# Appendix: Residual sodium under a phosphosilicate gettering layer, in a three-cell model

## A.1 General statement

An oxide of thickness $d_1$ lies under a phosphosilicate glass of thickness $d_2$. Sodium ions move through both layers until they reach equilibrium. The premises are:

- The stack is closed: no sodium enters or leaves through the silicon or the outer surface.
- The ions are dilute and independent of each other, and their charge is compensated locally, so that the electrostatic potential is the same throughout.
- Each layer is homogeneous, with the same density $n_s$ of sites in both. An ion on a glass site has an energy lower by $\Delta$ than on an oxide site.

Concentrations $C$ count ions per volume, and $N$ is the total number of ions per area. With site energy $E$, the chemical potential of the dilute ions is $E + k_BT\ln(C/n_s)$. Its equality throughout the stack makes $C$ uniform within each layer and fixes the ratio

$$m \equiv \frac{C_{\rm glass}}{C_{\rm oxide}} = e^{\Delta/k_BT}.$$

Conservation of sodium reads $N = C_{\rm oxide}d_1 + C_{\rm glass}d_2 = C_{\rm oxide}(d_1+m\,d_2)$. The fraction left in the oxide is therefore

$$f_\infty = \frac{C_{\rm oxide}d_1}{N} = \frac{1}{1+m\,d_2/d_1}.$$

The example is a model gate stack with $d_1 =$ 10 nm, $d_2 =$ 5 nm and $m =$ 100.

## A.2 The smallest chain of equal cells

Divide the stack into cells of equal thickness, with a cell boundary at the interface between oxide and glass. Since $d_1 = 2d_2$, the oxide holds twice as many cells as the glass. The smallest such chain has three cells: cells 1 and 2 are oxide, cell 3 is glass.

Let $p_i$ be the probability that a given ion is in cell $i$. An ion hops between neighbouring cells. The rates $1\to2$, $2\to1$ and $2\to3$ are all set to $k$. Detailed balance then requires the rate $k\,e^{-\Delta/k_BT} = k/m$ for $3\to2$. With the dimensionless time $\tau = kt$ and the column vector $p=(p_1,p_2,p_3)^T$,

$$\frac{dp}{d\tau} = Wp,\qquad
W=\begin{pmatrix}-1&1&0\\ 1&-2&1/m\\ 0&1&-1/m\end{pmatrix}.$$

Each column of $W$ sums to zero, which conserves the total probability.

## A.3 Equilibrium in closed form

The condition $Wp=0$ gives $p_1=p_2$ from its first row and $p_3=m\,p_2$ from its third. After normalisation,

$$p^{\rm eq}=\frac{1}{2+m}\,(1,\,1,\,m)^T,\qquad
f_\infty=p_1^{\rm eq}+p_2^{\rm eq}=\frac{2}{2+m}=\frac{1}{1+m/2}.$$

Because $d_2/d_1=1/2$, this is the general statement of A.1 with no remainder. The rate $k$ has dropped out. Multiplying both interface rates by a common factor also leaves $p^{\rm eq}$ unchanged, since their ratio stays the same. A barrier at the interface that acts in this way changes the time needed to reach equilibrium, but not the residue.

For the example, $f_\infty =$ 0.0196. At an assumed anneal temperature of 1200 K, the chosen $m$ corresponds to $\Delta = k_BT\ln m =$ 0.476 eV.

For an assumed total sodium density $N$ of 10¹² cm$^{-2}$, the equilibrium contents of the model are:

| Layer | Ions per area (cm$^{-2}$) | Concentration (cm$^{-3}$) |
|---|---:|---:|
| Oxide | 1.96 × 10¹⁰ | 1.96 × 10¹⁶ |
| Glass | 9.80 × 10¹¹ | 1.96 × 10¹⁸ |

The two concentrations have the ratio $m$, while the two areal densities have the ratio $m\,d_2/d_1 =$ 50. The thickness ratio accounts for the difference.

## A.4 Approach to equilibrium

The characteristic polynomial of $W$ is

$$\det(\lambda-W)=\lambda\left[\lambda^2+\left(3+\frac1m\right)\lambda+1+\frac2m\right].$$

The root $\lambda=0$ belongs to equilibrium. The other two are $\lambda=-\mu_\pm$, with

$$\mu_\pm=\frac12\left[3+\frac1m\pm\sqrt{\left(1-\frac1m\right)^2+4}\,\right].$$

The square root is real and nonzero, and $\mu_+$ and $\mu_-$ have a positive sum and a positive product. Hence $\mu_+>\mu_->0$: the equilibrium is unique, and every initial distribution relaxes to it.

Let the sodium start evenly spread in the oxide, $p(0)=(1/2,1/2,0)^T$. The fraction in the oxide, $f=p_1+p_2$, then has the form

$$f(\tau)=f_\infty+B_+e^{-\mu_+\tau}+B_-e^{-\mu_-\tau}.$$

Two initial conditions fix the amplitudes. First, $f(0)=1$ gives $B_++B_-=1-f_\infty$. Second, the initial loss comes from cell 2 alone, so $f'(0)=-p_2(0)=-1/2$, which gives $\mu_+B_++\mu_-B_-=1/2$. Solving the pair,

$$B_+=\frac{1/2-\mu_-(1-f_\infty)}{\mu_+-\mu_-},\qquad
B_-=\frac{\mu_+(1-f_\infty)-1/2}{\mu_+-\mu_-}.$$

For the example, $\mu_+ =$ 2.62 and $\mu_- =$ 0.389, with $B_+ =$ 0.0531 and $B_- =$ 0.927. The fraction in the oxide falls as follows:

| $\tau=kt$ | $f(\tau)$ | $f(\tau)/f_\infty$ |
|---:|---:|---:|
| 1 | 0.652 | 33.2 |
| 5 | 0.152 | 7.76 |
| 10 | 0.0385 | 1.97 |
| 20 | 0.0200 | 1.02 |

Since $\mu_\pm>0$, the equilibrium formula gives the limit of $f(\tau)$ for $\tau\to\infty$. At the times in the table, the oxide holds more sodium than the formula gives.

## A.5 Comparison with the general statement

Take now $N_1$ oxide cells and $N_2$ glass cells of common thickness $a$, so that $d_1=N_1a$ and $d_2=N_2a$. No ions pass the ends of the chain, so in the stationary state the net flux vanishes across every bond, starting from either end. Equal forward and backward rates within a layer make neighbouring $p_i$ equal there, and the interface bond multiplies $p_i$ by $m$. Hence

$$f_\infty=\frac{N_1}{N_1+m\,N_2}=\frac{1}{1+m\,d_2/d_1}.$$

The cell thickness cancels. Refining the three-cell chain to four oxide cells and two glass cells leaves the residue unchanged, whatever the hopping rate inside the glass.

Three consequences follow from the formula.

**No preference for the glass.** For $m=1$ the residue is $d_1/(d_1+d_2)$, which is 2/3 in the example. This is dilution into a larger volume. The further reduction to 0.0196 comes from the energy difference $\Delta$.

**Strong gettering.** Write $K=m\,d_2/d_1$. Replacing $f_\infty=1/(1+K)$ by $1/K$ overestimates the residue by the relative amount

$$\frac{1/K}{1/(1+K)}-1=\frac1K,$$

which is 2 % in the example.

**Glass thickness for a target residue.** Solving the formula for $d_2$ gives

$$d_2=\frac{d_1}{m}\,\frac{1-f_\infty}{f_\infty}.$$

With $d_1$ and $m$ as before, a target of $f_\infty =$ 0.01 requires 9.90 nm of glass, more than the example provides.

How does the glass thickness needed for a given residue depend on the preference $m$? The plot shows $f_\infty$ against $d_2$ for $d_1 =$ 10 nm and $m = 1$, 10 and 100, with the target of 0.01 and the thickness it requires at the largest $m$ marked. Each curve bends near $m\,d_2 = d_1$ and then approaches a fall as $1/d_2$; a larger $m$ shifts the same curve to thinner glass, so that the thickness needed for a fixed residue is proportional to $1/m$.

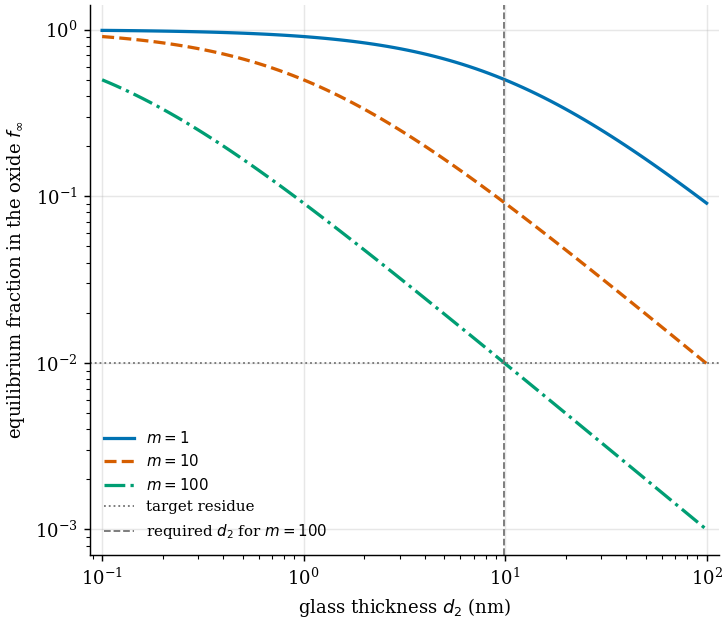

